# Zero-sum rule for effective charges: the assumption of no magnetic field

In a uniform, neutral conductor that carries a steady direct current without a magnetic field, the electric and wind forces on all ions add up to zero. For hydrogen dissolved in niobium this fixes the recoil on the host: whatever force the current exerts on the H atoms, it exerts the opposite force on the Nb ions. This page drops one premise, the absence of a magnetic field. The sum of the forces then equals the magnetic force on the current, $\mathbf J\times\mathbf B$ per volume. The rule survives along the current and fails across it.

## Conventions

- SI units are used, $e>0$, and an electron has charge $-e$.
- The current density $\mathbf J$ points along $+x$ and the magnetic field $\mathbf B$ along $+y$, so $\mathbf J\times\mathbf B$ points along $+z$.
- Species $i$ has $n_i$ ions per volume, each of bare charge $Z_ie$. For hydrogen $Z_\mathrm{H}=1$.
- $\mathbf F_i$ is the mean force on one ion of species $i$ from the macroscopic field $\mathbf E$ and from the electrons (the wind). The mean runs over thermal motion and over the sites of the species. Forces between ions are not part of $\mathbf F_i$.
- Forces present without a current are subtracted.
- The resistivity is $\rho=E_x/J$, taken in the magnetic field that is present.

Two effective charges describe the force, one along the current and one across it:

$$F_{i,x}=Z_i^*\,eE_x,\qquad F_{i,z}=Y_i\,eE_x .$$

The drift of the ions is left out of $\mathbf J$ and of the magnetic force. The metal is in its normal, resistive state.

## Where the assumption enters

Take a volume inside the conductor that is neutral and uniform. The field $\mathbf E$ comes from charges outside it, including those on the surfaces of the sample. The electron density is $n$, and neutrality means

$$n=\sum_i n_iZ_i .$$

Let $\mathbf g$ be the force per volume that the ions exert on the electrons. Three premises simplify the momentum balance of the electrons:

1. The current is steady, so the mean electron momentum is constant.
2. The conductor is uniform, so the momentum that electrons carry in through one face leaves through the opposite face.
3. Forces between electrons cancel in pairs.

What remains is a balance of forces:

$$-ne\mathbf E+\mathbf J\times\mathbf B+\mathbf g=0 .$$

The middle term is the magnetic force on the electrons. With mean electron velocity $\mathbf u$ it is $-ne\,\mathbf u\times\mathbf B$, and $\mathbf J=-ne\mathbf u$.

The ions feel the field through their bare charges, and they feel the reaction $-\mathbf g$:

$$\sum_i n_i\mathbf F_i=ne\mathbf E-\mathbf g .$$

Inserting $\mathbf g$ from the electron balance gives

$$\boxed{\;\sum_i n_i\mathbf F_i=\mathbf J\times\mathbf B\;}$$

The two electric terms cancel because the ions and the electrons carry opposite total charge. The magnetic term has no such partner, since it acts on the moving electrons and not on the resting ions. The electrons pass it on to the ions. Setting $\mathbf B=0$ at this point gives the zero-sum rule.

## The correction, component by component

The vector $\mathbf J\times\mathbf B$ has no component along $\mathbf J$. Dividing the boxed equation by $eE_x=e\rho J$ therefore gives

$$\sum_i n_iZ_i^*=0,\qquad \sum_i n_iY_i=\frac{B}{e\rho}.$$

The first equation is the old rule, now shown to hold in a magnetic field as well, provided that "along" means along the current. The second is the correction. For a magnetic field at angle $\theta$ to the current, $B$ is replaced by $B\sin\theta$, so a field parallel to the current leaves the whole rule intact.

Now let there be $x$ hydrogen atoms per Nb ion, $n_\mathrm{H}=x\,n_\mathrm{Nb}$. Then

$$Z_\mathrm{Nb}^*=-x\,Z_\mathrm{H}^*,\qquad Y_\mathrm{Nb}+x\,Y_\mathrm{H}=\delta,\qquad \delta=\frac{B}{n_\mathrm{Nb}\,e\rho}.$$

The number $\delta$ is the transverse charge of one Nb ion together with its share of hydrogen. It is to be compared with the recoil charge of the host, $x|Z_\mathrm{H}^*|$:

$$q=\frac{\delta}{x|Z_\mathrm{H}^*|}=\frac{B}{n_\mathrm{Nb}\,e\rho\,x|Z_\mathrm{H}^*|}.$$

The current density has dropped out. Both forces grow in proportion to $J$, so a weaker current does not make the correction relatively smaller. At fixed $\rho$ and $Z_\mathrm{H}^*$, a lower hydrogen content makes it relatively larger, because the recoil shrinks with $x$ and $\delta$ does not.

The two forces also differ under reversal. If $\mathbf J$ and $\mathbf B$ are both reversed, the recoil changes sign and $\mathbf J\times\mathbf B$ does not.

## The part played by the Hall field

No current flows along $z$, and a Hall field $E_z=r\,JB$ keeps it so. This field pulls on the bare ions with the force $ner\,JB$ per volume. The boxed equation then fixes the transverse wind:

$$\text{transverse wind per volume}=(1-ner)\,JB .$$

A different Hall coefficient $r$, even one of the other sign, shifts force between field and wind. It does not change their sum. To find $\delta$ one needs $\rho$ and $n_\mathrm{Nb}$, but not $r$.

## A check: follow the electrons between collisions

A model of free electrons shows the bookkeeping at work. Its premises are these:

- Electrons of mass $m$ collide with ions at a rate $1/\tau$ that does not depend on velocity.
- After a collision the mean velocity is zero.
- The momentum lost in collisions goes to the ions.

Write the velocity in the $xz$ plane as one complex number, $\zeta=v_x+iv_z$, and set $\alpha=e(E_x+iE_z)/m$ and $\omega=eB/m$. Between collisions

$$\frac{d\zeta}{dt}=-\alpha-i\omega\zeta,\qquad \zeta(0)=0,\qquad \zeta(t)=-\alpha\,\frac{1-e^{-i\omega t}}{i\omega}.$$

The time since the last collision has the distribution $e^{-t/\tau}/\tau$. The mean velocity is therefore

$$\bar\zeta=\int_0^\infty\frac{e^{-t/\tau}}{\tau}\,\zeta(t)\,dt=-\frac{\alpha\tau}{1+i\omega\tau}.$$

The ions receive $nm\alpha$ per volume from the field and $nm\bar\zeta/\tau$ from collisions. Since $\alpha=-\bar\zeta(1+i\omega\tau)/\tau$, the sum is

$$nm\alpha+\frac{nm\bar\zeta}{\tau}=-i\,nm\omega\,\bar\zeta=iB\,(-ne\bar\zeta).$$

The bracket is the complex current density $J_x+iJ_z$, and multiplication by $iB$ turns it into $-J_zB+iJ_xB$. These are the $x$ and $z$ components of $\mathbf J\times\mathbf B$, as the general argument requires.

### How the model shares the force

With no current along $z$, $\bar\zeta$ is real. This requires

$$E_x=\frac{m}{ne^2\tau}\,J,\qquad E_z=\frac{JB}{ne},$$

so here $r=1/(ne)$ and the transverse wind vanishes. Let species $i$ take the fraction $p_i$ of the momentum lost in collisions, with $p_i\ge0$ and $\sum_ip_i=1$. Then

$$Z_i^*=Z_i-\frac{p_in}{n_i},\qquad F_{i,z}=\frac{Z_i\,JB}{n}.$$

Summing $n_iZ_i^*$ gives $n-n=0$. Summing $n_iF_{i,z}$ gives $JB$. In this model a strong scatterer takes a large share of the wind along the current, while the force across the current is shared by bare charge alone.

The model also implies $Z_i^*\le Z_i$. The general sum rule carries no such restriction, and the estimate below uses the general rule.

## How large the correction is for H in Nb

The exercise sets a current density of 10⁶ A/cm², a magnetic field of 1 T across the current and 0.01 hydrogen atoms per Nb ion. Three parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Nb ion density $n_\mathrm{Nb}$ | 5.5 × 10²² cm⁻³ |
| resistivity $\rho$ | 1.5 × 10⁻⁷ Ω m |
| effective charge $Z_\mathrm{H}^*$ | 2 |

The results of this section are those of a model with these parameters. The assumed $Z_\mathrm{H}^*$ exceeds the bare charge 1, so it lies outside the collision model above, and the split of the transverse force between H and Nb is left open. Its sum is not.

The field along the current is $E_x=\rho J=$ 1500 V/m. The steps are then:

1. **Recoil.** The current pushes each Nb ion with $x|Z_\mathrm{H}^*|eE_x=$ 30 eV/m. For positive $Z_\mathrm{H}^*$ this push is directed against the current.
2. **Correction.** One Nb ion with its share of hydrogen feels $JB/n_\mathrm{Nb}=$ 1.13 eV/m across the current. As a charge this is $\delta=$ 7.57 × 10⁻⁴.
3. **Ratio.** The correction is $q=$ 3.8 percent of the recoil.

The two forces become equal at the magnetic field

$$B_\mathrm{eq}=n_\mathrm{Nb}\,e\rho\,x|Z_\mathrm{H}^*|,$$

which is 26.4 T here. The next table varies the hydrogen content and keeps $B$, $J$, $\rho$ and $Z_\mathrm{H}^*$ fixed.

| H per Nb | Recoil per Nb ion (eV/m) | Correction / recoil |
|---|---|---|
| 0.001 | 3 | 0.378 |
| 0.01 | 30 | 0.0378 |
| 0.05 | 150 | 0.00757 |

In all three rows the correction stays below the recoil. In the most dilute one it exceeds a quarter of it.

Hydrogen content $x$ is varied in the plot, which compares the size of the recoil with the correction at 1 T and 10 T, while $J$, $\rho$, $n_\mathrm{Nb}$ and $Z_\mathrm{H}^*$ keep the values above. The recoil rises in proportion to $x$ and the correction stays level, so the lines cross at $x=$ 3.8 × 10⁻⁴ for the weaker field and at $x=$ 0.0038 for the stronger one. To the left of each crossing, the force across the current is the larger of the two.

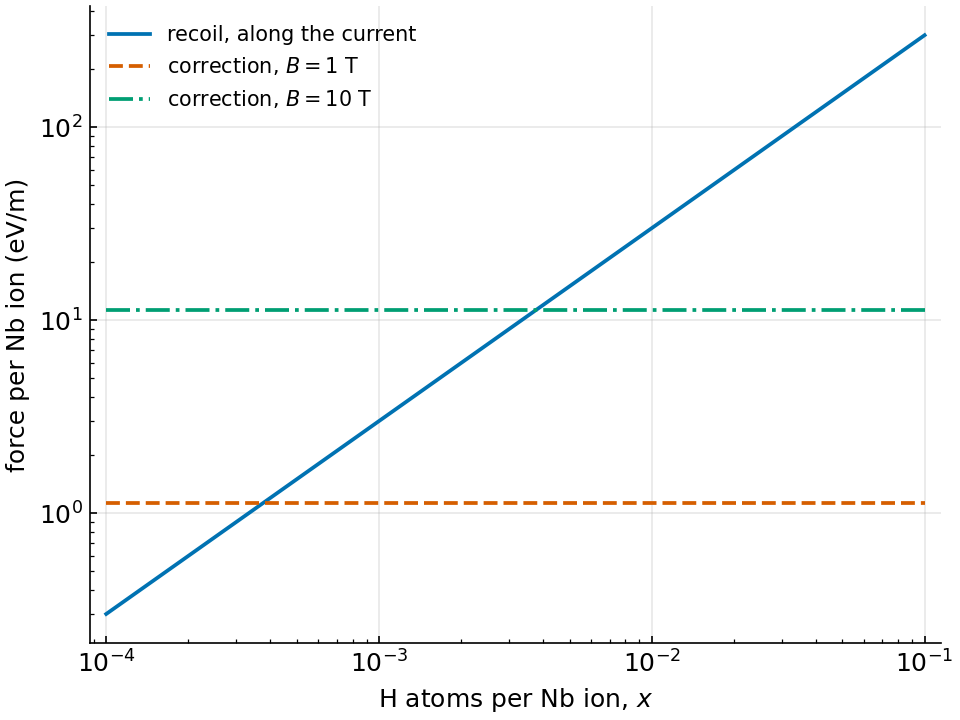

## Without a magnet: the field of the current itself

A current makes its own magnetic field, so the premise $\mathbf B=0$ does not hold throughout a current-carrying wire. Take a long round wire of radius $a$ with uniform $J$. Ampère's law at distance $s$ from the axis gives

$$2\pi s\,B(s)=\mu_0J\,\pi s^2,\qquad B(s)=\frac{\mu_0Js}{2}.$$

The local sum rule is applied to volumes small enough to count as uniform. The ions in such a volume feel the force density $\mu_0J^2s/2$, directed toward the axis.

For a wire radius of 0.01 mm and the same current density, the field at the surface is 0.0628 T. The local correction there is 0.24 percent of the recoil at 0.01 H per Nb. Over the full cross-section the inward forces on opposite sides cancel. The zero-sum rule therefore holds for the wire as a whole in its own field, although it fails locally away from the axis.

## What the sample holder feels

The hydrogen drifts at a steady mean velocity, so its mean momentum is constant. The force $Z_\mathrm{H}^*eE_x$ on each H atom must then be passed to the host through forces between ions. Per Nb ion, the host receives two contributions along the current:

$$\underbrace{-x\,Z_\mathrm{H}^*eE_x}_{\text{field and wind on Nb}}+\underbrace{x\,Z_\mathrm{H}^*eE_x}_{\text{passed on by H}}=0 .$$

The recoil acts within the material, and the holder feels no net push along the current. Across the current the same bookkeeping leaves $JB$ per volume, and the holder must supply the opposite force.

The resulting strain can be found for a Nb strip of width $w$ along $z$. The premises are:

- $z$ is a cube axis of the crystal.
- The face $z=0$ is clamped and the face $z=w$ is free.
- Strain along $x$ and $y$ is prevented.
- $JB$ is the one load considered.

Force balance on the part between $z$ and $w$ gives

$$C_{11}\,\varepsilon_{zz}(z)=JB\,(w-z).$$

The strain is largest at the clamp, $JBw/C_{11}$. The compiled room-temperature value for pure Nb is $C_{11}=$ 246.5 GPa (Blaschke), and it is assumed to apply to the strip with hydrogen as well. For a width of 0.01 mm the strain at the clamp is 4.06 × 10⁻⁷.

## Which form to use

| Situation | Sum over all ions, per volume |
|---|---|
| $\mathbf B=0$, or $\mathbf B$ parallel to $\mathbf J$ | $0$ |
| $\mathbf B$ across $\mathbf J$, component along $\mathbf J$ | $0$ |
| $\mathbf B$ across $\mathbf J$, component along $\mathbf J\times\mathbf B$ | $JB$ |
| round wire in its own field, local | $\mu_0J^2s/2$, inward |
| round wire in its own field, whole cross-section | $0$ |

The entries rest on neutrality, steady current and local uniformity. The host recoil $Z_\mathrm{Nb}^*=-xZ_\mathrm{H}^*$ can thus be used in a magnetic field when forces are resolved along the current. For the force across it, the sum to impose is $\mathbf J\times\mathbf B$.